\section*{Projected energy estimator: convergence and variance}

A walker simulation in determinant space delivers its energy as a ratio of two noisy averages. Two questions decide how long such a run must be: how fast the ratio approaches the ground-state energy, and how large its statistical error is. Both answers are derived here and then evaluated for Li$^+$ in a basis of two Gaussians.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The determinants $D_0,D_1,\dots$ are built from a finite set of real orthonormal orbitals. $D_0$ is the reference. The Hamiltonian contains one-body and two-body terms and has the real symmetric matrix $H_{ij}$.
\item The eigenvectors $v_k$ are orthonormal, with $Hv_k=E_kv_k$. The component of $v_k$ on $D_0$ is $v_{k0}$. The ground level $E_0$ is not degenerate, and $v_{00}\neq0$.
\item $N_j$ is the signed number of walkers on $D_j$. The energy shift $E_s$ and the time step $\delta$ are constant. No spawning event is suppressed.
\item Atomic units are used: energies in $E_h$, lengths in $a_0$, imaginary time $\tau$ in $\hbar/E_h$. Angle brackets denote expectation values over the random numbers.
\end{enumerate}

\subsection*{Step 1: the mean walker vector obeys a linear equation}

In one time step, each walker on $D_j$ selects another determinant $D_i$ with probability $g_{ij}$, which is positive wherever $H_{ij}\neq0$. It then creates $\delta|H_{ij}|/g_{ij}$ walkers there on average. Their sign is the parent's sign times $-\mathrm{sign}(H_{ij})$. The selection probability cancels, so the mean signed contribution to $N_i$ is $-\delta H_{ij}$ per positive parent.

The walker also dies or is copied, so that its own determinant changes by $-\delta(H_{jj}-E_s)$ on average. Finally, walkers of opposite sign on the same determinant are removed in pairs, which leaves each signed sum unchanged. Adding the contributions and averaging over the preceding step gives
\begin{equation}
\langle N^{(n+1)}\rangle=\left[1-\delta(H-E_s)\right]\langle N^{(n)}\rangle .
\end{equation}
The mean vector therefore follows a matrix iteration, although each single run is random.

\subsection*{Step 2: the estimator needs singles and doubles}

Project the mean vector from the left onto $D_0$, once with $H$ and once without it. The ratio defines the projected energy:
\begin{equation}
E_{\rm proj}=\frac{\sum_jH_{0j}\langle N_j\rangle}{\langle N_0\rangle}
=H_{00}+\sum_{j\neq0}H_{0j}\frac{\langle N_j\rangle}{\langle N_0\rangle}.
\end{equation}
By the Slater--Condon rules, $H_{0j}$ vanishes when $D_j$ differs from $D_0$ in more than two spin orbitals. The sum thus runs over the single and double excitations of $D_0$. Higher excitations enter indirectly, because they influence the populations $\langle N_j\rangle$ through the iteration of Step 1.

Now let $\langle N\rangle=c\,v_k$ with $c\neq0$ and $v_{k0}\neq0$. The row of $Hv_k=E_kv_k$ that belongs to $D_0$ reads $\sum_jH_{0j}v_{kj}=E_kv_{k0}$. Division by $v_{k0}$ gives
\begin{equation}
E_{\rm proj}=E_k .
\end{equation}
The estimator returns the eigenvalue for every eigenvector that overlaps the reference.

\subsection*{Step 3: the transient}

Expand the initial mean vector as $\langle N^{(0)}\rangle=\sum_ka_kv_k$ with $a_0\neq0$. Each step multiplies the component along $v_k$ by $1-\delta(E_k-E_s)$. Define
\begin{equation}
w_k=\frac{a_kv_{k0}}{a_0v_{00}},\qquad
q_k=\frac{1-\delta(E_k-E_s)}{1-\delta(E_0-E_s)} .
\end{equation}
Insert the expansion into the projected energy, subtract $E_0$, and divide numerator and denominator by the ground-state term. Wherever the denominator is nonzero, the error after $n$ steps is
\begin{equation}
E_{\rm proj}^{(n)}-E_0=
\frac{\sum_{k>0}(E_k-E_0)\,w_kq_k^{\,n}}{1+\sum_{k>0}w_kq_k^{\,n}} .
\end{equation}

Choose the time step such that $\delta(E_{\max}-E_s)\le1$, where $E_{\max}$ is the highest eigenvalue. Every factor $1-\delta(E_k-E_s)$ is then nonnegative, and the ground-state factor is the largest. Hence $0\le q_k<1$ for $k>0$, and the error tends to zero.

For $\delta\to0$ at fixed $\tau=n\delta$, the power $q_k^{\,n}$ tends to $e^{-(E_k-E_0)\tau}$, since $(1-z/n)^n\to e^{-z}$. This gives
\begin{equation}
E_{\rm proj}(\tau)-E_0=
\frac{\sum_{k>0}(E_k-E_0)\,w_k\,e^{-(E_k-E_0)\tau}}
{1+\sum_{k>0}w_k\,e^{-(E_k-E_0)\tau}} .
\end{equation}
Let $E_1$ now be the lowest excited level whose total weight $w_1$ is nonzero, summed over degenerate states. At large $\tau$ the denominator tends to one and the slowest exponential dominates the numerator:
\begin{equation}
E_{\rm proj}(\tau)-E_0\simeq (E_1-E_0)\,w_1\,e^{-(E_1-E_0)\tau}.
\end{equation}

At large $\tau$, the sign of the transient is the sign of $w_1$. Two starting vectors show both cases. Write $p_k=v_{k0}^2$, so that $\sum_kp_k=1$.

\textbf{Start A.} All walkers begin on $D_0$. Then $a_k=v_{k0}$ and $w_k=p_k/p_0\ge0$. The error is never negative.

\textbf{Start B.} The initial vector has the component 1 on $D_0$ and twice the ground-state ratios $v_{0j}/v_{00}$ on all other determinants. It equals $2v_0/v_{00}$ minus the unit vector of $D_0$. Hence $a_kv_{k0}=-p_k$ for $k>0$ and $a_0v_{00}=2-p_0$, which gives
\begin{equation}
w_k=-\frac{p_k}{2-p_0}\le0 .
\end{equation}
The denominator of the error stays positive, because $\sum_{k>0}p_k=1-p_0<2-p_0$. The error is never positive. A projected energy below $E_0$ is therefore compatible with a correct simulation, even without noise.

\subsection*{Step 4: variance of the ratio}

Take $B$ independent runs with the same settings. After equilibration, each run is averaged over the same time window and supplies one block, that is, one pair
\begin{equation}
x_b=\overline{\sum_{j\neq0}H_{0j}N_j},\qquad y_b=\overline{N_0},
\end{equation}
where the overbar is the average over the window. The pairs are independent and identically distributed. Their means are $\mu_x$ and $\mu_y\neq0$, and their second moments are finite. Once the transient has vanished, the mean vector is proportional to $v_0$ throughout the window. The common factor cancels, so that $\mu_x/\mu_y=E_0-H_{00}$.

Let $X$ and $Y$ be the averages of $x_b$ and $y_b$ over the $B$ blocks. The noisy quantity is the correlation part of the energy, $R=X/Y$, and the energy estimate is $H_{00}+R$. Here the correlation part means the whole difference from $H_{00}$, including the singles. Write $X=\mu_x+\Delta_x$, $Y=\mu_y+\Delta_y$ and $\rho_0=\mu_x/\mu_y$. To first order in the deviations,
\begin{equation}
R-\rho_0=\frac{\Delta_x-\rho_0\,\Delta_y}{\mu_y}.
\end{equation}
Squaring and averaging gives the leading variance at large $B$:
\begin{equation}
\mathrm{Var}(R)=\frac{\mathrm{Var}(X)-2\rho_0\,\mathrm{Cov}(X,Y)+\rho_0^2\,\mathrm{Var}(Y)}{\mu_y^2}.
\end{equation}
For $\mu_x\neq0$, division by $\rho_0^2$ yields the relative form
\begin{equation}
\frac{\mathrm{Var}(R)}{\rho_0^2}=\frac{\mathrm{Var}(X)}{\mu_x^2}+\frac{\mathrm{Var}(Y)}{\mu_y^2}
-\frac{2\,\mathrm{Cov}(X,Y)}{\mu_x\mu_y}.
\end{equation}
These are variances of block averages, each equal to $1/B$ times the corresponding variance or covariance of a single block. The constant $H_{00}$ adds no variance. Hence $\mathrm{Var}(E_{\rm proj})=\mathrm{Var}(R)$ for the sampled energy, and the relative error refers to $R$, not to the total energy.

For measured blocks, replace the means by $X$ and $Y$ and the covariances by their sample values. With the residuals $r_b=x_b-Ry_b$, whose sum is zero, the three terms combine into one:
\begin{equation}
\mathrm{Var}(R)\approx\frac{1}{B(B-1)\,Y^2}\sum_{b=1}^{B}r_b^2 .
\end{equation}
A fluctuation that multiplies $x_b$ and $y_b$ by the same factor leaves a zero residual at zero. Such common changes of population cancel in the ratio.

The second-order term of the expansion has the expectation
\begin{equation}
\frac{\rho_0\,\mathrm{Var}(Y)-\mathrm{Cov}(X,Y)}{\mu_y^2},
\end{equation}
which falls as $1/B$. If one instead formed $x_b/y_b$ in each block and averaged these ratios, single-block covariances would enter, and this term would not fall with $B$. The averages are therefore taken first and divided afterwards.

\subsection*{Numerical illustration: Li$^+$ in two Gaussians}

The nuclear charge is $Z=3$. The model basis consists of two normalised $s$ Gaussians centred on the nucleus, $\chi_a\propto e^{-\zeta_ar^2}$, with the assumed exponents 1.5 and 10 $a_0^{-2}$. All results below belong to this basis.

The product $\chi_a\chi_b$ is a normalised Gaussian density of exponent $p=\zeta_a+\zeta_b$, multiplied by the overlap $s_{ab}$. Direct integration gives the overlap and the one-electron matrix $h$:
\begin{equation}
s_{ab}=\left(\frac{2\sqrt{\zeta_a\zeta_b}}{p}\right)^{3/2},\qquad
h_{ab}=s_{ab}\left(\frac{3\zeta_a\zeta_b}{p}-2Z\sqrt{\frac{p}{\pi}}\right).
\end{equation}
A normalised Gaussian density of exponent $p$ has the potential $\mathrm{erf}(\sqrt p\,r)/r$. Integrating it over a second density of exponent $q=\zeta_c+\zeta_d$ gives the repulsion integral
\begin{equation}
(ab|cd)=s_{ab}s_{cd}\,\frac{2}{\sqrt\pi}\sqrt{\frac{pq}{p+q}} .
\end{equation}

The orthonormal orbitals $\varphi_1,\varphi_2$ diagonalise $h$ in this basis, with energies $\varepsilon_1<\varepsilon_2$. Their phases are chosen so that the coefficient of the first Gaussian is positive. One spin-up and one spin-down electron form four determinants $|ij\rangle$, with spin up in $\varphi_i$ and spin down in $\varphi_j$. Their matrix elements are
\begin{equation}
\langle ij|H|kl\rangle=(\varepsilon_i+\varepsilon_j)\,\delta_{ik}\delta_{jl}+(ik|jl),
\end{equation}
where the repulsion integrals are now taken over the orbitals. The reference is $D_0=|11\rangle$. The other determinants are two singles and one double.

Diagonalisation gives $E_0=$ −6.9797 $E_h$, while $H_{00}=$ −6.9206 $E_h$. The ground-state ratios reproduce this difference through the sum of Step 2:

\begin{center}
\begin{tabular}{lccc}
Determinant & $H_{0j}$ ($E_h$) & $v_{0j}/v_{00}$ & Product ($E_h$)\\
\hline
$|12\rangle$ & −0.521 & 0.0477 & −0.0248\\
$|21\rangle$ & −0.521 & 0.0477 & −0.0248\\
$|22\rangle$ & 0.473 & −0.0199 & −0.00941\\
\hline
Sum & & & −0.0591
\end{tabular}
\end{center}

The lowest excited level is the triplet $(|12\rangle-|21\rangle)/\sqrt2$. It has no component on $D_0$, so its weight is zero. The level that governs the transient is the next one, a singlet, with the gap $E_1-E_0=$ 10.6 $E_h$. The continuous-time formula gives these errors:

\begin{center}
\begin{tabular}{ccc}
$\tau$ ($\hbar/E_h$) & Start A (meV) & Start B (meV)\\
\hline
0 & 1610 & −1610\\
0.2 & 154 & −152\\
0.4 & 17.9 & −17.7\\
0.8 & 0.261 & −0.258
\end{tabular}
\end{center}

For a time step of 0.02 $\hbar/E_h$ and the shift $E_s=H_{00}$, the product $\delta(E_{\max}-E_s)$ is 0.409, so the condition of Step 3 is met. The slowest component then shrinks by the factor $q_1=$ 0.789 per step, compared with 0.810 from the exponential law.

For the noise, assume 100 blocks. The assumed relative standard deviations of a single block are 0.03 for $x_b$ and 0.02 for $y_b$. The assumed correlation coefficient between $x_b/\mu_x$ and $y_b/\mu_y$ is 0.8. The variance formula gives a relative error of $R$ of
\begin{equation}
\frac{\sigma_R}{|\rho_0|}=\sqrt{\frac{r_x^2+r_y^2-2\rho\,r_xr_y}{B}},
\end{equation}
where $r_x$, $r_y$ and $\rho$ are the three assumed values. Its value is 0.00184. Multiplication by $|E_0-H_{00}|$ gives a standard error of 2.96 meV in the energy. Omitting the covariance would give 5.80 meV. At $\tau=$ 0.8 $\hbar/E_h$ the transient of either start is smaller in magnitude than the standard error, so in this model averaging can begin there with the statistical error as the larger of the two.

From what time on is the transient smaller than the statistical error? The plot shows the continuous-time error $E_{\rm proj}(\tau)-E_0$ for both starts, with the Gaussian exponents fixed at 1.5 and 10 $a_0^{-2}$, and the standard error for 100 blocks as a pair of horizontal lines. Start A approaches zero from above and Start B from below, and both enter the band between the lines near $\tau=$ 0.57 $\hbar/E_h$.

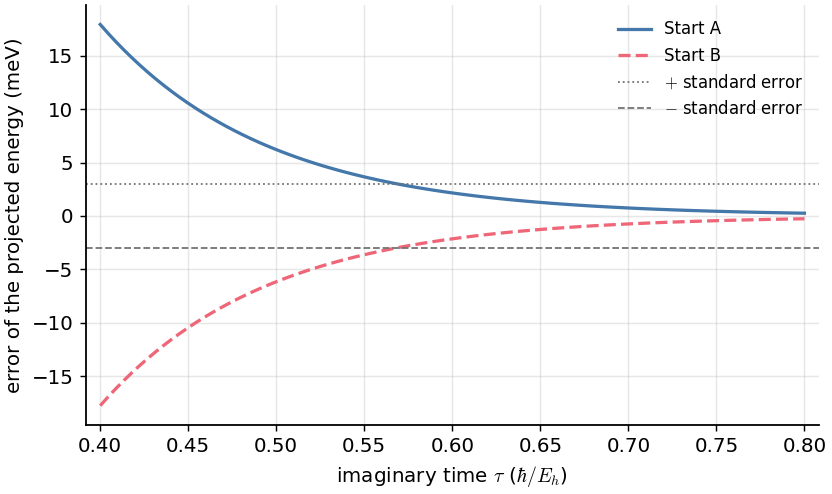

